\section*{Crossover energy of a boron--chlorine film on hafnium dioxide}

\textbf{Lecturer:} A BCl$_3$ plasma sends two fluxes to a hafnium dioxide surface. Radicals build a boron--chlorine film, and ions remove it. We want the ion energy at which removal overtakes deposition. Here are the premises.

\begin{enumerate}
\item The film has a fixed composition, so its boron count per area, $N$, measures its amount. One full layer holds $\sigma$ boron atoms per area.
\item Film-forming radicals arrive with flux $\Gamma_d$, carry one boron atom each, and stick with probability $s$ on film and oxide alike. A stuck radical settles on bare oxide as long as any is left.
\item Ions arrive with flux $\Gamma_i$ and impact energy $E$. An ion that hits the film removes on balance $Y(E)$ boron atoms, where any boron the ion leaves behind has been subtracted. An ion that hits bare oxide leaves $N$ unchanged. Ions take boron from the first layer only when no upper layer is left anywhere on the surface.
\item With constants $A>0$ and $E_{th}>0$, the yield is
\begin{equation}
Y(E)=\left\{\begin{array}{ll}0, & E\le E_{th},\\[2pt] A\left(\sqrt{E}-\sqrt{E_{th}}\right), & E>E_{th}.\end{array}\right.
\label{yield}
\end{equation}
\item There is no other gain or loss of boron. The quantities $s$, $\Gamma_d$, $\Gamma_i$, $A$ and $E_{th}$ are positive and do not change when $E$ is varied.
\end{enumerate}

\textbf{Student:} Why two lines in the yield? The square-root formula could simply run on below the threshold.

\textbf{Lecturer:} Below $E_{th}$ it would be negative. The ions would then add boron to the film, against the premise that they change nothing there. So the first line is needed.

Now count boron atoms. Let $\theta$ be the fraction of the oxide that is covered. By the second and third premises, the first layer is full whenever a second one is present, so $\theta=N/\sigma$ for $N<\sigma$ and $\theta=1$ for $N\ge\sigma$. Radicals add $s\Gamma_d$ atoms per area and time. Ions hit film with flux $\theta\Gamma_i$, and each removes $Y$ atoms:
\begin{equation}
\frac{dN}{dt}=s\Gamma_d-\theta\,\Gamma_i\,Y(E).
\label{balance}
\end{equation}

\textbf{Student:} Then the answer depends on how much film there is.

\textbf{Lecturer:} For a continuous film it does not, because $\theta=1$ whatever the thickness. Call the net deposition flux in that case $J$. For $E\le E_{th}$ we have $J=s\Gamma_d>0$, so the film grows. For $E>E_{th}$,
\begin{equation}
J(E)=s\Gamma_d-A\,\Gamma_i\left(\sqrt{E}-\sqrt{E_{th}}\right),
\qquad
\frac{dJ}{dE}=-\frac{A\,\Gamma_i}{2\sqrt{E}}<0.
\label{net}
\end{equation}
The net flux starts from $s\Gamma_d$ at threshold and falls steadily. Since $\sqrt{E}$ grows without bound, $J$ passes through zero once. Setting $J=0$ and dividing by $A\Gamma_i$ gives
\begin{equation}
\sqrt{E^*}=\sqrt{E_{th}}+r,
\qquad
r=\frac{s\Gamma_d}{A\,\Gamma_i}.
\label{root}
\end{equation}
Both sides are positive, so squaring brings in no false root:
\begin{equation}
E^*=\left(\sqrt{E_{th}}+\frac{s\Gamma_d}{A\,\Gamma_i}\right)^2 .
\label{result}
\end{equation}

\textbf{Student:} I object to the units. A ratio of fluxes is a pure number, and you add it to the root of an energy.

\textbf{Lecturer:} The yield is a pure number, so by (\ref{yield}) $A$ has the unit of one over the root of an energy. Dividing by $A$ gives $r$ the unit of $\sqrt{E}$.

\textbf{Student:} Could I then write the crossover as $E_{th}+r^2$, threshold plus extra energy?

\textbf{Lecturer:} Expand the square:
\begin{equation}
E^*-E_{th}=2r\sqrt{E_{th}}+r^2 .
\label{shift}
\end{equation}
Your version loses the cross term.

The result also tidies the net flux. Equation (\ref{root}) says $s\Gamma_d=A\Gamma_i(\sqrt{E^*}-\sqrt{E_{th}})$. Put this into (\ref{net}), and the threshold terms cancel:
\begin{equation}
J(E)=A\,\Gamma_i\left(\sqrt{E^*}-\sqrt{E}\right),\qquad E\ge E_{th}.
\label{tidy}
\end{equation}
The film grows for $E<E^*$, keeps its thickness at $E=E^*$ and thins for $E>E^*$.

\textbf{Student:} Thinning cannot go on for ever. Above $E^*$, does the oxide end up bare?

\textbf{Lecturer:} Partly bare. Once the film is down to its last layer, $N=\sigma\theta$, and (\ref{balance}) becomes
\begin{equation}
\sigma\frac{d\theta}{dt}=s\Gamma_d-\Gamma_i Y\,\theta .
\label{cover}
\end{equation}
Measure time from the moment when $\theta=1$. The solution is
\begin{equation}
\theta(t)=\theta_s+(1-\theta_s)\,e^{-\Gamma_iYt/\sigma},
\qquad
\theta_s=\frac{s\Gamma_d}{\Gamma_iY}.
\label{relax}
\end{equation}
To check it, differentiate: $\sigma\,d\theta/dt=-\Gamma_iY(\theta-\theta_s)$, which is the right side of (\ref{cover}). At $t=0$ it gives $\theta=1$. The exponential dies out, and the coverage settles at $\theta_s$. With (\ref{yield}) and (\ref{root}), the steady bare fraction is
\begin{equation}
1-\theta_s
=1-\frac{\sqrt{E^*}-\sqrt{E_{th}}}{\sqrt{E}-\sqrt{E_{th}}}
=\frac{\sqrt{E}-\sqrt{E^*}}{\sqrt{E}-\sqrt{E_{th}}},
\qquad E>E^*.
\label{bare}
\end{equation}
It starts from zero at $E^*$ and rises towards one as $E$ grows.

\textbf{Student:} So $E^*$ is where the hafnium dioxide starts to etch?

\textbf{Lecturer:} It is where the steady surface starts to expose oxide. How fast exposed oxide is lost depends on a yield for the oxide, which our premises do not contain. The ``etching'' in this crossover is net removal of the film.

\textbf{Student:} One more objection. You gave every ion the same energy. Suppose half the ions arrive at $\bar E+\Delta$ and half at $\bar E-\Delta$. Is the crossover still at $\bar E=E^*$?

\textbf{Lecturer:} No, and we can find the shift. Take $\Delta>0$ and let both energies be at least $E_{th}$. Write $a=\sqrt{\bar E+\Delta}$ and $b=\sqrt{\bar E-\Delta}$. The mean yield is $A[(a+b)/2-\sqrt{E_{th}}]$, so $(a+b)/2$ takes the place of $\sqrt E$ in the balance. The crossover condition is
\begin{equation}
a+b=2\sqrt{E^*}.
\label{sum}
\end{equation}
Also $a^2-b^2=2\Delta$. Dividing this by (\ref{sum}) gives $a-b=\Delta/\sqrt{E^*}$, and hence
\begin{equation}
a=\sqrt{E^*}+\frac{\Delta}{2\sqrt{E^*}},
\qquad
b=\sqrt{E^*}-\frac{\Delta}{2\sqrt{E^*}} .
\label{ab}
\end{equation}
The mean energy is $(a^2+b^2)/2$. The cross terms cancel, which leaves
\begin{equation}
\bar E^*=E^*+\frac{\Delta^2}{4E^*}.
\label{spread}
\end{equation}
The lower group must stay at or above threshold, so $b\ge\sqrt{E_{th}}$. By (\ref{ab}) and (\ref{root}) this means $\Delta\le 2r\sqrt{E^*}$.

\textbf{Student:} Why does the spread raise the mean energy I need?

\textbf{Lecturer:} The square root is concave. The faster half gains less yield than the slower half loses, and the mean energy has to make up the difference.

\textbf{Student:} Then let us put in numbers for the film on hafnium dioxide.

\textbf{Lecturer:} We take a model with assumed parameters throughout: sticking probability $s=$ 0.02, radical flux $\Gamma_d=$ 5 × 10¹⁶ cm$^{-2}$\,s$^{-1}$, ion flux $\Gamma_i=$ 5 × 10¹⁵ cm$^{-2}$\,s$^{-1}$, yield constant $A=$ 0.1 eV$^{-1/2}$ and threshold $E_{th}=$ 10 eV. The results belong to this model and are not measured properties of the film. What is the shift $r$?

\textbf{Student:} The radicals deposit $s\Gamma_d=$ 1.00 × 10¹⁵ cm$^{-2}$\,s$^{-1}$. Dividing by $A\Gamma_i$ gives $r=$ 2 eV$^{1/2}$. With $\sqrt{E_{th}}=$ 3.16 eV$^{1/2}$, equation (\ref{result}) gives
\begin{equation}
E^*=\mbox{26.6 eV}.
\end{equation}

\textbf{Lecturer:} Now test one energy on each side.

\textbf{Student:} At 20 eV, equation (\ref{tidy}) gives $J=$ 3.45 × 10¹⁴ cm$^{-2}$\,s$^{-1}$. This is positive, so a continuous film grows. At 50 eV a continuous film loses $-J=$ 9.54 × 10¹⁴ cm$^{-2}$\,s$^{-1}$ of boron. Once it has thinned to the last layer, the surface settles with a bare oxide fraction of 0.488, by (\ref{bare}).

The removal curve crosses the level deposition line at $E^*=$ 26.6 eV. Both boron fluxes are plotted against ion energy for a continuous film, with $s=$ 0.02, $\Gamma_d=$ 5 × 10¹⁶ cm$^{-2}$\,s$^{-1}$, $\Gamma_i=$ 5 × 10¹⁵ cm$^{-2}$\,s$^{-1}$, $A=$ 0.1 eV$^{-1/2}$ and $E_{th}=$ 10 eV held fixed. To the left of the crossing deposition is the larger and the film grows; to the right removal is the larger and the film thins.

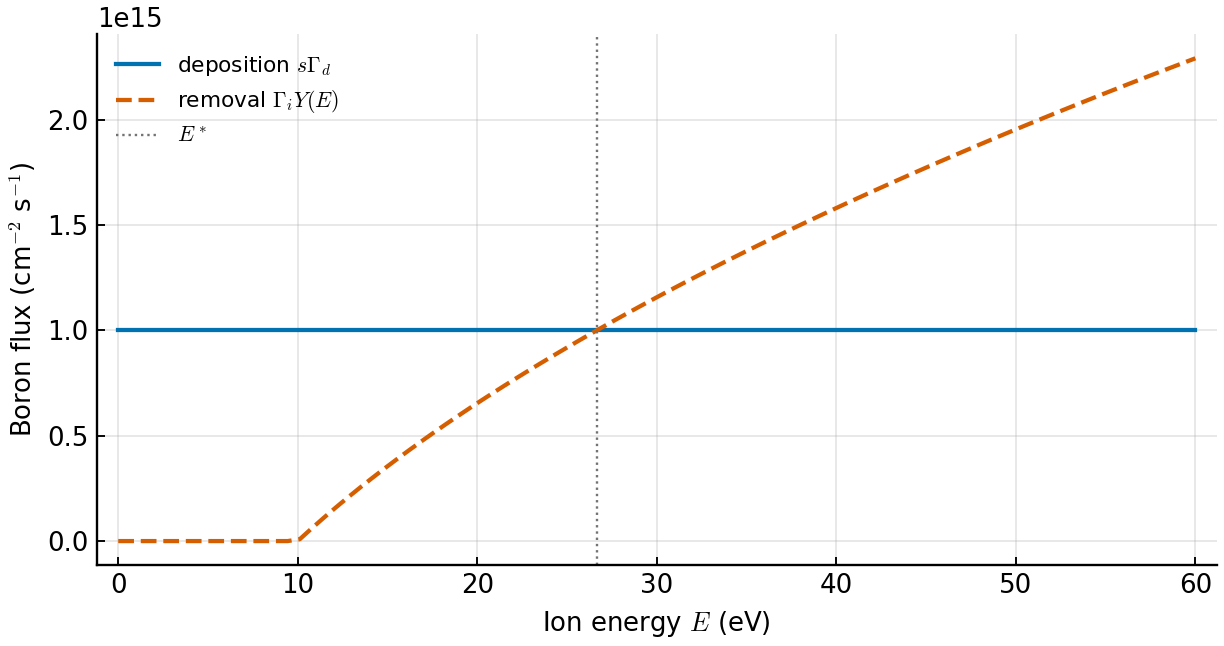

\textbf{Lecturer:} And if the ions split into two equal groups with an assumed $\Delta=$ 10 eV?

\textbf{Student:} The limit $2r\sqrt{E^*}$ is 20.6 eV, so (\ref{spread}) applies. The mean energy at crossover moves from 26.6 eV to 27.6 eV.